**The two formulas under comment**

A gate surrounds a long cylindrical wire of undoped germanium that conducts by holes. Q is the hole charge per unit area of the wire surface, R the wire radius, t the oxide thickness and L the channel length. At each point of the channel

(1) Vg − Δφ − V − φt ln[8/(δR²)] = Q/Cox + φt ln[(Q/Q0)(1 + Q/Q0)],

and the drain current is

(2) Id = μ(2πR/L) · [ (Qs² − Qd²)/(2Cox) + 2φt(Qs − Qd) − φt Q0 ln((Qs + Q0)/(Qd + Q0)) ].

The abbreviations are

φt = kT/q, Q0 = 4εφt/R, δ = q ni/(εφt), Cox = εox/[R ln(1 + t/R)].

Here q is the elementary charge, ε and εox are the absolute permittivities of wire and oxide, ni is the intrinsic density and μ the hole mobility. Qs and Qd are the values of Q at the source and drain ends. The comments derive both formulas.

**Comment 1. What is assumed**

(a) The structure has circular symmetry. The radius r runs from the axis, and z runs from 0 at the source to L at the drain.

(b) Holes are the only charge in the wire. Dopants, traps and the charge of electrons are left out, and the oxide and its interfaces carry no charge.

(c) Holes obey Boltzmann statistics with a constant ni, and their density follows the local potential.

(d) The channel is gradual: the second derivative of the potential along z is dropped from Poisson's equation in the wire and in the oxide.

(e) The hole current is steady and flows along z, with constant μ. There is no generation, recombination or gate leakage.

**Comment 2. Signs in a hole channel**

Let φ be the electrostatic potential and φp the quasi-Fermi potential of the holes. The zero of φ is chosen so that the hole density p equals ni where φ = φp. Boltzmann statistics then give p = ni exp[(φp − φ)/φt].

A hole channel is turned on by a negative gate voltage, so all potentials are reversed once and for all:

ψ = −φ, V = −φp, Vg = −(applied gate voltage).

The hole density becomes

(3) p = ni exp[(ψ − V)/φt].

V equals Vs at the source and Vd at the drain; these are the applied contact voltages with their signs reversed. At the gate face of the oxide ψ = Vg − Δφ, where the constant Δφ holds the work-function difference in the same reversed sign. Id is counted positive when it flows from source to drain.

**Comment 3. Why V does not vary across the wire**

The hole current density is −qμp times the gradient of φp, hence +qμp times the gradient of V. Its radial component is qμp ∂V/∂r. Premise (e) sets this component to zero, and p is positive, so ∂V/∂r = 0. In a cross-section V is therefore a constant, although ψ is not.

**Comment 4. The equation to be solved**

Poisson's equation for φ has −qp/ε on the right. The reversal of sign and equation (3) turn it into

(1/r) d/dr(r dψ/dr) = (q ni/ε) exp[(ψ − V)/φt].

With u = (ψ − V)/φt and V constant in the cross-section, this is

(4) (1/r) d/dr(r du/dr) = δ exp(u).

On the axis u is finite, and symmetry requires du/dr = 0.

**Comment 5. A first integral is enough**

Equation (4) contains r explicitly, so multiplying it by du/dr does not integrate it. A change of variables removes the obstacle. Put

s = ln(r/R), w = u + ln(δr²).

Since r d/dr = d/ds, equation (4) multiplied by r² reads d²u/ds² = δr² exp(u) = exp(w). The difference w − u equals 2s plus a constant, and its second derivative vanishes. Hence

d²w/ds² = exp(w).

Now r is gone. Multiplication by dw/ds and integration give

(1/2)(dw/ds)² − exp(w) = C.

The axis fixes C. There dw/ds = 2 + r du/dr tends to 2, and exp(w) = δr² exp(u) tends to 0, so C = 2. With the name g = dw/ds = 2 + r du/dr the first integral becomes

(5) δr² exp(u) = (g² − 4)/2.

**Comment 6. Where the 4 in Q0 and the factor 1 + Q/Q0 come from**

The charge per unit surface area is the charge per unit length divided by 2πR:

Q = (1/R) ∫ q p r dr, taken from 0 to R.

Poisson's equation multiplied by r and integrated over the same range gives R ψ′(R) = (1/ε) ∫ q p r dr. Comparison yields Gauss's law at the surface, ε ψ′(R) = Q. In terms of u,

R u′(R) = QR/(εφt) = 4Q/Q0.

So g = 2 + 4Q/Q0 at the surface. Equation (5) at r = R, with x = Q/Q0, reads

δR² exp(u(R)) = [(2 + 4x)² − 4]/2 = 8x + 8x² = 8x(1 + x).

The choice of 4 in Q0 makes the two terms on the right equal in weight. The logarithm gives the surface potential ψs = ψ(R):

(6) ψs = V + φt ln[8/(δR²)] + φt ln[(Q/Q0)(1 + Q/Q0)].

**Comment 7. Does every charge Q belong to a regular solution?**

Equation (6) used the axis and the surface but not the profile between them. The profile shows that no value Q > 0 is excluded.

By definition dg/ds = d²w/ds² = exp(w), so equation (5) gives dg/ds = (g² − 4)/2. One integration of equation (4) shows that r du/dr is positive for r > 0, hence g > 2 there. The variables may be separated:

dg/(g² − 4) = ds/2, so (1/4) ln[(g − 2)/(g + 2)] = s/2 + constant.

Therefore (g − 2)/(g + 2) = βr²/R² with a constant β. The surface value g = 2 + 4x fixes it:

β = 4x/(4 + 4x) = (Q/Q0)/(1 + Q/Q0).

Solving for g and inserting it in equation (5) gives

(7) p = ni exp(u) = [8 ni β/(δR²)] / (1 − βr²/R²)².

For every Q > 0, β lies between 0 and 1, so the denominator has no zero in the wire. Substitution confirms that this profile satisfies equation (4), and its slope on the axis is zero.

Equation (7) also gives Q0 a meaning. The ratio of the axial density to the surface density is (1 − β)² = 1/(1 + Q/Q0)². At Q = Q0 the density on the axis is one quarter of that at the surface.

**Comment 8. The oxide capacitance refers to the wire surface**

The oxide holds no charge, so r dψ/dr is constant in it. The interface holds no charge either, so εox dψ/dr just outside the wire equals ε ψ′(R) = Q. In the oxide, therefore,

dψ/dr = QR/(εox r).

Integration from R to R + t gives

Vg − Δφ − ψs = (QR/εox) ln(1 + t/R) = Q/Cox.

This Cox is a capacitance per unit area of the inner surface, the same area to which Q refers. Inserting ψs from equation (6) and collecting terms gives formula (1). Beyond the premises of Comment 1, no approximation has entered.

**Comment 9. One bias, one charge**

Let U(Q) denote the right side of formula (1). Its derivative is

dU/dQ = 1/Cox + φt [1/Q + 1/(Q + Q0)],

which is positive for Q > 0. U runs from −∞ at Q → 0 to +∞ at Q → ∞. Formula (1) therefore has one solution Q for each V at a given gate voltage. Since its left side falls as V rises, Q falls from source to drain when Vd > Vs.

**Comment 10. From current density to an integral over V**

The axial current density is qμp dV/dz. In a cross-section μ and dV/dz are constants, so integration over the area leaves the charge per unit length, 2πRQ:

Id = 2πRμ Q dV/dz.

Premise (e) makes Id independent of z. Integration over the channel gives

(8) Id L = 2πRμ ∫ Q dV, taken from Vs to Vd.

The radial profile has dropped out: the current needs Q as a function of V and nothing else from the cross-section.

**Comment 11. The change of variable**

Formula (1) gives V as a function of Q, so the integral is done over Q. At fixed Vg,

dV = −[1/Cox + φt/Q + φt/(Q + Q0)] dQ.

The minus sign is absorbed by exchanging the limits:

∫ Q dV = ∫ [Q/Cox + φt + φt Q/(Q + Q0)] dQ, the right side taken from Qd to Qs.

The last fraction is split as Q/(Q + Q0) = 1 − Q0/(Q + Q0). The integrand becomes

Q/Cox + 2φt − φt Q0/(Q + Q0),

with the antiderivative Q²/(2Cox) + 2φt Q − φt Q0 ln(Q + Q0). Its values at Qs and Qd, inserted in equation (8), give formula (2).

**Comment 12. The term 2φt(Qs − Qd) is not the diffusion current**

Differentiating equation (3) along z at fixed r gives ∂p/∂z = (p/φt)(∂ψ/∂z − dV/dz). The axial current density therefore splits into drift and diffusion:

qμp dV/dz = qμp ∂ψ/∂z − qμφt ∂p/∂z.

Integrated over the cross-section, the diffusion part is −2πRμφt dQ/dz. Its average along the channel is

Idiff = μ(2πR/L) φt (Qs − Qd).

This is half of the middle term in formula (2). The other half belongs to drift:

Idrift = μ(2πR/L) · [ (Qs² − Qd²)/(2Cox) + φt(Qs − Qd) − φt Q0 ln((Qs + Q0)/(Qd + Q0)) ].

For Qs > Qd both parts are positive. The logarithm is smaller than (Qs − Qd)/(Qd + Q0), which is at most (Qs − Qd)/Q0, so the last two terms of Idrift have a positive sum.

**Comment 13. Two limits that test the factors**

Small charge. Let Qs and Qd tend to zero at a fixed ratio. The quadratic term vanishes faster than the linear one, and φt Q0 ln((Qs + Q0)/(Qd + Q0)) approaches φt(Qs − Qd). The bracket in formula (2) thus approaches φt(Qs − Qd): the current becomes pure diffusion. In formula (1) the terms Q/Cox and ln(1 + Q/Q0) tend to zero, which leaves

Q → Q0 (δR²/8) exp[(Vg − Δφ − V)/φt] = (q ni R/2) exp[(Vg − Δφ − V)/φt].

The factor R/2 is the cross-section πR² divided by the circumference 2πR, as a uniformly filled wire requires.

Large charge. Let Qs and Qd grow at a fixed ratio other than 1. The quadratic term outgrows the others, and the bracket approaches (Qs² − Qd²)/(2Cox). The share of diffusion tends to zero.

Moderate inversion can be defined between these limits. Here it means that drift and diffusion each carry more than 1/10 of the current.

**Comment 14. A germanium wire in moderate inversion**

The wire has R = 10 nm, L = 1000 nm and t = 2 nm at T = 300 K. The relative permittivity of germanium is 16.2 (300 K; listed by Ioffe Institute). The model assumes ni = 2 × 10¹³ cm⁻³, a relative oxide permittivity of 4, μ = 300 cm²/(V s) and Δφ = 0.1 V. The reversed voltages are Vg = 0.40 V, Vs = 0 and Vd = 0.05 V, so the applied gate and drain voltages are negative.

The auxiliary quantities are

φt = 25.9 mV
Q0 = 0.00148 C/m²
Cox = 0.0194 F/m²
δR² = 8.64 × 10⁻⁵
φt ln[8/(δR²)] = 0.296 V

Formula (1), solved numerically at the two ends, gives

Qs/Q0 = 0.333, Qs = 4.93 × 10⁻⁴ C/m²
Qd/Q0 = 0.111, Qd = 1.65 × 10⁻⁴ C/m²

With the prefactor μ(2πR/L) included, the three terms of formula (2) are

quadratic term: 10.5 nA
linear term: 32.0 nA
logarithmic term, to be subtracted: 13.1 nA

Their combination is the drain current of the model wire:

Id = 29.4 nA.

Diffusion carries 54.5 % of it and drift the remaining 45.5 %. Both shares exceed 1/10, so the wire is in moderate inversion as defined in Comment 13.

The plot below shows both shares against the reversed gate voltage Vg, with Vs = 0, Vd = 0.05 V and all other data of the wire unchanged. As Vg rises, drift takes over from diffusion. Moderate inversion is the range of Vg in which both curves lie above the horizontal line, which marks 1/10 of the current.

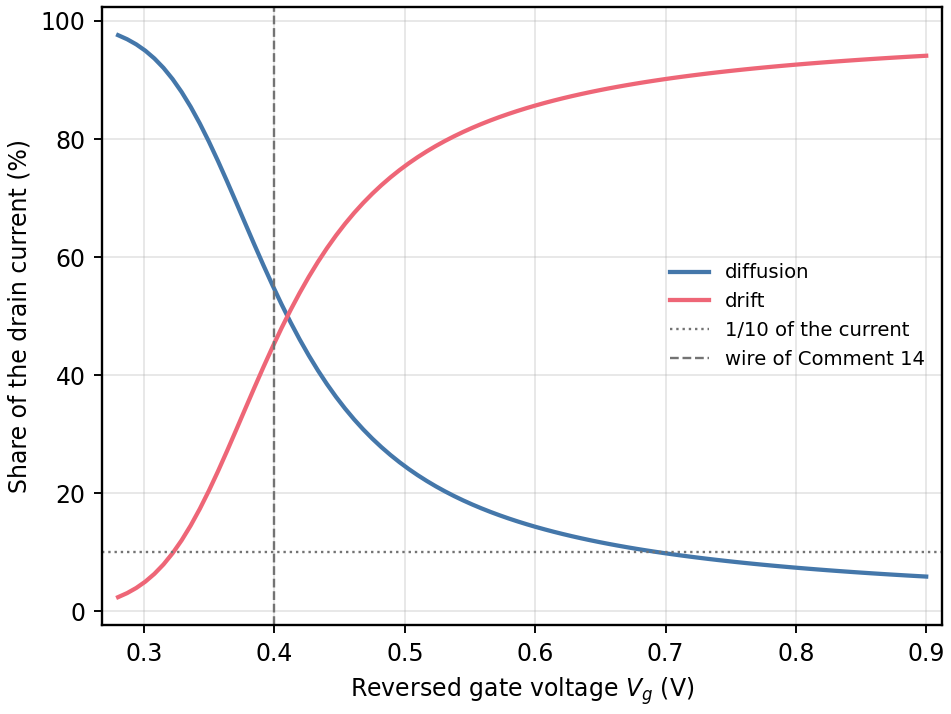

